## Effective dopant diffusivity with self-generated interstitials

In the kick-out mechanism, a dopant atom that travels in an interstitial form comes to rest on a lattice site by displacing a host atom. Its in-diffusion is therefore a source of self-interstitials, and these in turn set the fraction of the dopant that is mobile. Under the premises below, the coupled problem reduces to one nonlinear diffusion equation for the dopant.

### Model and premises

A crystal layer occupies $0\le x\le L$ at a uniform and constant temperature. Dopant enters through the face $x=0$ from the time $t=0$, and fluxes are counted positive toward increasing $x$. There are three species: the substitutional dopant $\mathrm{A_s}$ with concentration $C$, the mobile interstitial dopant $\mathrm{A_i}$ with concentration $C_m$, and the self-interstitial $\mathrm{I}$ with concentration $C_I$. The thermal equilibrium value of $C_I$ is $C_I^*$, and the supersaturation is defined as

$$
s=\frac{C_I}{C_I^*}.
$$

Initially the layer is undoped and $s=1$. The premises are the following.

1. **Neutral kick-out reaction.** The species are converted by the reaction $\mathrm{A_s}+\mathrm{I}\rightleftharpoons\mathrm{A_i}$. All three are treated as neutral and dilute, so the net forward rate per volume has the mass-action form $r=k_fCC_I-k_bC_m$ with constant coefficients, and there is no drift in an electric field.
2. **Fickian transport.** The substitutional dopant is immobile. The other two species have the fluxes $J_m=-D_m\,\partial C_m/\partial x$ and $J_I=-D_I\,\partial C_I/\partial x$, with constant $D_m$ and $D_I$.
3. **No vacancies.** The model contains no vacancies, clusters or extended defects, so the kick-out reaction is the sole source and sink of self-interstitials in the volume.
4. **Local equilibrium.** The reaction is taken in the fast limit, $k_f,k_b\to\infty$ at fixed $K=k_f/k_b$.
5. **Equilibrium surface.** The face $x=0$ holds the self-interstitials at equilibrium, $s=1$, and the dopant source holds the substitutional concentration there at a constant value $C_0$.
6. **Closed back face.** Neither mobile species crosses the plane $x=L$.
7. **Quasi-steady mobile species.** The rates of change of the amounts stored in the mobile forms, $\partial C_m/\partial t$ and $\partial C_I/\partial t$, are dropped from the conservation laws.

### Conservation laws

Each forward reaction removes one substitutional atom and one self-interstitial and creates one mobile dopant atom. With premises 1 to 3 the balances are

$$
\frac{\partial C}{\partial t}=-r,\qquad
\frac{\partial C_m}{\partial t}=-\frac{\partial J_m}{\partial x}+r,\qquad
\frac{\partial C_I}{\partial t}=-\frac{\partial J_I}{\partial x}-r .
\tag{1}
$$

Adding the first balance to the second, and the second to the third, removes the reaction rate:

$$
\frac{\partial (C+C_m)}{\partial t}=-\frac{\partial J_m}{\partial x},
\tag{2}
$$

$$
\frac{\partial (C_I+C_m)}{\partial t}=-\frac{\partial (J_I+J_m)}{\partial x}.
\tag{3}
$$

Equation (2) conserves dopant atoms. Equation (3) conserves atoms in excess of the number of lattice sites: a mobile dopant atom and a self-interstitial each count as one such atom, and the reaction exchanges one for the other. The sum $J_I+J_m$ is called the net interstitial flux.

### The dopant flux in local equilibrium

The first balance in (1) can be written as $C_m-KCC_I=k_b^{-1}\,\partial C/\partial t$. In the limit of premise 4, with $\partial C/\partial t$ finite, the right side vanishes and

$$
C_m=KCC_I=KC_I^*\,Cs .
\tag{4}
$$

Inserting (4) and $C_I=C_I^*s$ into the fluxes of premise 2 gives

$$
J_m=-D^*\frac{\partial (Cs)}{\partial x},\qquad
J_I=-D_IC_I^*\frac{\partial s}{\partial x},\qquad
D^*\equiv D_mKC_I^* .
\tag{5}
$$

If $s=1$ everywhere, the dopant flux is $-D^*\,\partial C/\partial x$. Thus $D^*$ is the dopant diffusivity in a crystal whose self-interstitials are at equilibrium. It is the diffusivity of the mobile form multiplied by the equilibrium ratio $C_m/C=KC_I^*$. When $s$ varies, the dopant flows down the gradient of the product $Cs$, and a second relation is needed to express $s$ through $C$.

### Zero net interstitial flux

By premise 7 the left side of (3) is dropped, so $J_I+J_m$ is independent of $x$. By premise 6 it vanishes at $x=L$. Hence

$$
J_I+J_m=0
\tag{6}
$$

throughout the layer. Across any plane, each dopant atom that moves inward is balanced by one self-interstitial that moves back toward the surface.

Substituting (5) into (6) and dividing by $-D_IC_I^*$ yields

$$
\frac{\partial}{\partial x}\big[(1+aC)\,s\big]=0,\qquad
a\equiv\frac{D^*}{D_IC_I^*}.
\tag{7}
$$

The coefficient $a$ has the dimension of a volume, so $aC$ is a pure number. The bracket in (7) is uniform, and premise 5 fixes its value at the surface as $1+aC_0$. The supersaturation is therefore

$$
s=\frac{1+aC_0}{1+aC}.
\tag{8}
$$

As $C$ falls from $C_0$ to zero, $s$ rises from 1 to $1+aC_0$. This rise with depth is the gradient that drives the self-interstitials back to the surface. Beyond the doped region $J_m=0$, so (6) requires $J_I=0$, and the supersaturation stays at its largest value out to the back face.

### The effective diffusivity

The effective diffusivity is defined by $J_m=-D_{\mathrm{eff}}\,\partial C/\partial x$. Since (8) makes $s$ a function of $C$, the chain rule applied to (5) gives $D_{\mathrm{eff}}=D^*\,d(Cs)/dC$. The derivative is

$$
\frac{d(Cs)}{dC}=(1+aC_0)\,\frac{(1+aC)-aC}{(1+aC)^2}=\frac{1+aC_0}{(1+aC)^2},
$$

and so

$$
\boxed{\,D_{\mathrm{eff}}(C)=D^*\,\frac{1+aC_0}{(1+aC)^2}\,}
\tag{9}
$$

With $\partial C_m/\partial t$ dropped from (2), the dopant obeys the closed equation

$$
\frac{\partial C}{\partial t}=\frac{\partial}{\partial x}\left[D_{\mathrm{eff}}(C)\,\frac{\partial C}{\partial x}\right].
\tag{10}
$$

The diffusivity (9) contains the boundary value $C_0$ as well as the local concentration. The surface acts on every depth through the uniform bracket in (7).

The function $D_{\mathrm{eff}}(C)$ decreases monotonically with $C$. Its value $D_s$ at the surface and its limit $D_t$ in the tail, where $C\to0$, are

$$
D_s=\frac{D^*}{1+aC_0},\qquad D_t=D^*(1+aC_0),
\tag{11}
$$

and their ratio is

$$
\boxed{\,\frac{D_t}{D_s}=(1+aC_0)^2\,}
\tag{12}
$$

The origin of the two factors in (12) follows from expanding the dopant flux in (5):

$$
J_m=-D^*s\,\frac{\partial C}{\partial x}-D^*C\,\frac{\partial s}{\partial x}.
$$

The first term is Fickian diffusion enhanced by the local supersaturation. The second points toward the surface, because $s$ increases with depth. From (8), $ds/dC=-as/(1+aC)$, so the second term cancels the fraction $aC/(1+aC)$ of the first, and

$$
D_{\mathrm{eff}}=D^*s\left(1-\frac{aC}{1+aC}\right)=\frac{D^*s}{1+aC}.
\tag{13}
$$

In the tail the opposing term vanishes and the enhancement is $1+aC_0$. At the surface there is no enhancement, and the opposing term lowers the diffusivity by the factor $1+aC_0$. The two effects balance, giving $D_{\mathrm{eff}}=D^*$, where $(1+aC)^2=1+aC_0$, that is, at the concentration

$$
C_\times=\frac{\sqrt{1+aC_0}-1}{a}.
\tag{14}
$$

### Dopant control and defect control

The strength of the coupling is the number

$$
b\equiv aC_0=\frac{D^*C_0}{D_IC_I^*}=\frac{D_mC_m(0)}{D_IC_I^*},
$$

where the last form uses (4) at the surface. It compares the product of diffusivity and concentration for the mobile dopant with the same product for the self-interstitials. The reciprocal of the surface value in (11) is

$$
\frac{1}{D_s}=\frac{1}{D^*}+\frac{C_0}{D_IC_I^*}.
\tag{15}
$$

The first term belongs to the inward motion of the dopant and the second to the return of the self-interstitials.

For $b\to0$ the first term dominates, $s\to1$ and $D_{\mathrm{eff}}\to D^*$ at all concentrations between zero and $C_0$. This is the limit of dopant control. For $b\gg1$ the second term dominates, and wherever $aC\gg1$ equation (9) tends to

$$
D_{\mathrm{eff}}\to\frac{D^*C_0}{aC^2}=\frac{D_IC_I^*\,C_0}{C^2}.
\tag{16}
$$

Here $D^*$ has cancelled, and the dopant advances at a rate set by the removal of self-interstitials. This is the limit of defect control. The two terms of (15) are equal at $b=1$, which defines the crossover.

### The concentration profile

Equation (10) with constant $C_0$ can be solved in parametric form. Let the diffusion length $\ell=2\sqrt{D_tt}$ be much smaller than $L$, so that the dopant profile is that of a half-space with $C\to0$ at large $x$. With $u=1+aC$, equations (9) and (10) become

$$
\frac{\partial u}{\partial t}=D_t\,\frac{\partial}{\partial x}\left(\frac{1}{u^2}\frac{\partial u}{\partial x}\right).
$$

The half-space problem contains no fixed length, so we seek $u$ as a function of $\eta=x/\ell$. Using $\partial\eta/\partial t=-\eta/2t$ and $D_t/\ell^2=1/4t$ gives

$$
-2\eta\,\frac{du}{d\eta}=\frac{d}{d\eta}\left(\frac{1}{u^2}\frac{du}{d\eta}\right),
\tag{17}
$$

with $u=1+b$ at $\eta=0$ and $u\to1$ as $\eta\to\infty$.

Introduce $v=1/u$ and a new coordinate $z$ by $d\eta/dz=v$, and let a prime denote $d/dz$. Then $u^{-2}\,du/d\eta=-dv/d\eta=-v'/v$. Multiplying (17) by $d\eta/dz$ turns it into

$$
2\eta\,u'=\left(\frac{v'}{v}\right)'.
$$

Because $u\eta'=1$, the left side equals $2(\eta u)'-2$, and one integration gives $2\eta/v-2z=v'/v+\text{const}$. The origin of $z$ is still free, and we choose it so that the constant vanishes:

$$
\eta=zv+\tfrac12v'.
\tag{18}
$$

Differentiating (18) and using $\eta'=v$ leaves the linear equation

$$
v''+2zv'=0 .
$$

Thus $v'$ is proportional to $e^{-z^2}$. Since $dz/d\eta=u\ge1$, the limit $\eta\to\infty$ corresponds to $z\to\infty$, where $v\to1$. With a constant $\beta$, the solution and the depth that follows from (18) are

$$
v=1-\beta\operatorname{erfc}z,\qquad
C=\frac1a\left(\frac1v-1\right),\qquad
x=\ell\left(zv+\frac{\beta}{\sqrt\pi}\,e^{-z^2}\right).
\tag{19}
$$

Let the surface lie at $z=-\lambda$. There $v=1/(1+b)$, and $\operatorname{erfc}(-\lambda)=1+\operatorname{erf}\lambda$, so

$$
\beta=\frac{b}{(1+b)(1+\operatorname{erf}\lambda)}.
\tag{20}
$$

The condition $x=0$ at $z=-\lambda$ reads $\lambda/(1+b)=\beta e^{-\lambda^2}/\sqrt\pi$. Eliminating $\beta$ with (20) gives

$$
\sqrt\pi\,\lambda\,e^{\lambda^2}(1+\operatorname{erf}\lambda)=b .
\tag{21}
$$

The left side is negative for $\lambda<0$ and increases monotonically from zero to infinity for $\lambda\ge0$, so each $b>0$ has a single root. To find the depth of a chosen concentration, one sets $v=1/(1+aC)$, solves the first relation in (19) for $z$, and evaluates the third.

For $b\to0$, equations (20) and (21) give $\beta\simeq b$ and $\lambda\simeq b/\sqrt\pi$. Then $z\to\eta$, and (19) reduces to

$$
C=C_0\operatorname{erfc}\frac{x}{2\sqrt{D^*t}},
\tag{22}
$$

the profile for the constant diffusivity $D^*$, which serves below as the reference.

### Dose and mean depth

The dose is $Q=\int_0^\infty C\,dx$. With $aC=1/v-1$ and $dx=\ell v\,dz$,

$$
aQ=\ell\int_{-\lambda}^{\infty}(1-v)\,dz=\ell\,\big[z-\eta\big]_{z=-\lambda}^{\infty}=\ell\lambda ,
$$

because $z-\eta$ vanishes at infinity by (19) and equals $-\lambda$ at the surface. The reference profile (22) has the dose $Q_0=2C_0\sqrt{D^*t/\pi}$. Therefore

$$
Q=\frac{\lambda\ell}{a},\qquad
\frac{Q}{Q_0}=\frac{\lambda\sqrt{\pi(1+b)}}{b}.
\tag{23}
$$

By (6), $Q$ is also the number of self-interstitials per unit area that the surface has absorbed. Since $Q\propto\sqrt t$, the dopant flux at the surface is $Q/2t$, and the magnitude of the surface gradient is $Q/(2tD_s)$. The reference profile has the gradient $Q_0/(2tD^*)$, so the ratio of the two is $(1+b)\,Q/Q_0$.

The first moment of the profile follows from (10), an integration by parts and (5):

$$
\frac{d}{dt}\int_0^\infty xC\,dx=\int_0^\infty J_m\,dx=D^*\,(Cs)\big|_{x=0}=D^*C_0 .
$$

The result does not contain $a$. Changing the integration variable from $x$ to $C$ shows that it is equivalent to

$$
\frac{1}{C_0}\int_0^{C_0}D_{\mathrm{eff}}\,dC=D^* .
$$

The retardation at high concentration and the enhancement at low concentration thus cancel in the average over $C$, for any strength of the coupling. The mean depth of the dopant is

$$
\bar x=\frac{1}{Q}\int_0^\infty xC\,dx=\frac{D^*C_0\,t}{Q},
\tag{24}
$$

so it differs from the reference value by the factor $Q_0/Q$.

### Conditions for the quasi-steady premise

The terms dropped under premise 7 can be evaluated on the solution just found. Equation (8) is equivalent to $s=1+b-aCs$, and the definitions give $KC_I^*=D^*/D_m$ and $aC_I^*=D^*/D_I$. The stored concentrations are then

$$
C_m=\frac{D^*}{D_m}\,Cs,\qquad
C_I+C_m=(1+b)\,C_I^*+D^*\left(\frac1{D_m}-\frac1{D_I}\right)Cs .
$$

Their time derivatives follow from $D^*\,\partial(Cs)/\partial t=D_{\mathrm{eff}}\,\partial C/\partial t$. Here $D_{\mathrm{eff}}\le D_t$, and $\partial C/\partial t\ge0$ because $C$ decreases with $\eta$. The terms dropped from (2) and (3) are therefore at most $\epsilon_1\,\partial C/\partial t$ and $\epsilon_2\,\partial C/\partial t$ in magnitude, respectively, with

$$
\epsilon_1=\frac{D_t}{D_m},\qquad
\epsilon_2=D_t\left|\frac1{D_m}-\frac1{D_I}\right| .
\tag{25}
$$

Integrating (3) and (10) from $x$ to the back face shows that the net interstitial flux needed to supply this storage obeys $|J_I+J_m|\le\epsilon_2J_m$.

The undoped part of the layer must also be raised from its initial state $s=1$ to $s=1+b$. This takes $bC_I^*L$ self-interstitials per unit area, to be compared with the number $Q$ released. In that part of the layer $C_I$ obeys the linear diffusion equation. With a fixed value at one face and the other face closed, its slowest mode is $\sin(\pi x/2L)$, which decays with the time constant

$$
\tau_I=\frac{4L^2}{\pi^2D_I}.
\tag{26}
$$

Premise 7 is thus consistent with the solution when $\epsilon_1\ll1$, $\epsilon_2\ll1$, $bC_I^*L\ll Q$ and $t\gg\tau_I$. The half-space profile (19) requires $\ell\ll L$ in addition.

### Numerical illustration: boron in silicon at the crossover

Consider a model of boron in silicon that obeys premises 1 to 7. Its assumed parameters at the annealing temperature are $D^*$ = 10⁻¹⁵ cm²/s, $D_m$ = 10⁻⁸ cm²/s, $D_I$ = 10⁻⁶ cm²/s and $C_I^*$ = 10¹¹ cm⁻³. All the numbers that follow are results of this model. A layer of thickness $L$ = 0.001 cm is doped for $t$ = 3600 s from a source that holds $C_0$ = 10²⁰ cm⁻³.

The parameters give $D_IC_I^*$ = 1.00 × 10⁵ cm⁻¹ s⁻¹ and $a$ = 1.00 × 10⁻²⁰ cm³. Hence $b=aC_0=1$, and the process lies at the crossover between dopant and defect control. Equations (8) and (9) become

$$
s=\frac{2}{1+C/C_0},\qquad
D_{\mathrm{eff}}=\frac{2D^*}{(1+C/C_0)^2}.
$$

The diffusivity is $D_s$ = 5.00 × 10⁻¹⁶ cm²/s at the surface and $D_t$ = 2.00 × 10⁻¹⁵ cm²/s in the tail, a ratio of 4. By (14) it passes through $D^*$ at $C_\times$ = 4.14 × 10¹⁹ cm⁻³.

Equation (21) has the root $\lambda$ = 0.3578, equation (20) gives $\beta$ = 0.3604, and the diffusion length is $\ell$ = 53.7 nm. The table lists the depth at which each concentration is reached according to (19), together with the depth for the reference profile (22).

| $C/C_0$ | $s$ | $D_{\mathrm{eff}}/D^*$ | Depth from (19), nm | Depth from (22), nm |
|---|---|---|---|---|
| 1 | 1 | 1/2 | 0 | 0 |
| 0.5 | 1.333 | 0.889 | 13.3 | 18.1 |
| 0.1 | 1.818 | 1.653 | 45.2 | 44.1 |
| 0.01 | 1.980 | 1.961 | 83.8 | 69.1 |
| 0.001 | 1.998 | 1.996 | 113.5 | 88.3 |

The dose from (23) is $Q$ = 1.92 × 10¹⁴ cm⁻², against $Q_0$ = 2.14 × 10¹⁴ cm⁻² for the reference, a ratio of 0.897. The mean depth from (24) is 18.7 nm, against 16.8 nm.

The consistency measures are $\epsilon_1$ = 2.00 × 10⁻⁷, $\epsilon_2$ = 1.98 × 10⁻⁷, $bC_I^*L/Q$ = 5.2 × 10⁻⁷, $\tau_I/t$ = 1.1 × 10⁻⁴ and $\ell/L$ = 0.0054. Each is small compared with 1, as the quasi-steady premise and the half-space solution require.

At the crossover, the self-generated interstitials make the profile steeper than the reference at the surface, by a factor of 1.79, and reduce the dose by 10.3 percent. They also double the diffusivity in the tail, so that the concentration 1.0 × 10¹⁷ cm⁻³ is reached 25.3 nm deeper than with the constant diffusivity $D^*$.

The depth $x$ is varied in the figure, which compares the profile (19) with the reference (22) on a logarithmic concentration scale, for $b=1$ and $t$ = 3600 s. Near the surface, where $D_{\mathrm{eff}}<D^*$, the profile (19) falls faster and lies below the reference. The curves cross at about 42 nm, and beyond this depth the profile (19) exceeds the reference by a growing factor, as $D_{\mathrm{eff}}$ approaches $2D^*$ in the tail.

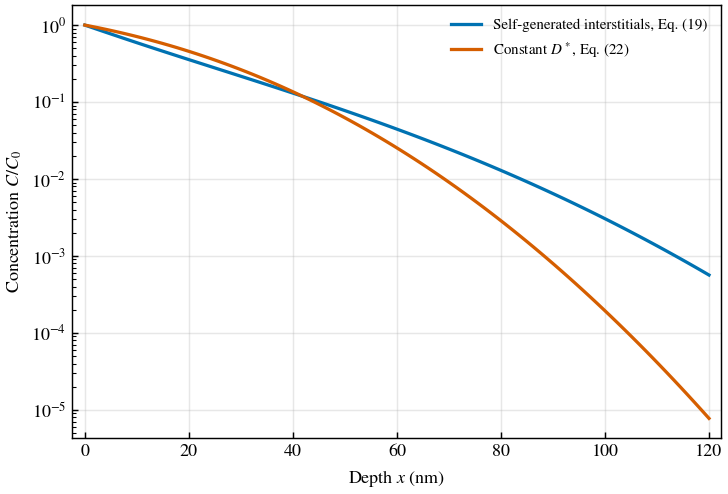

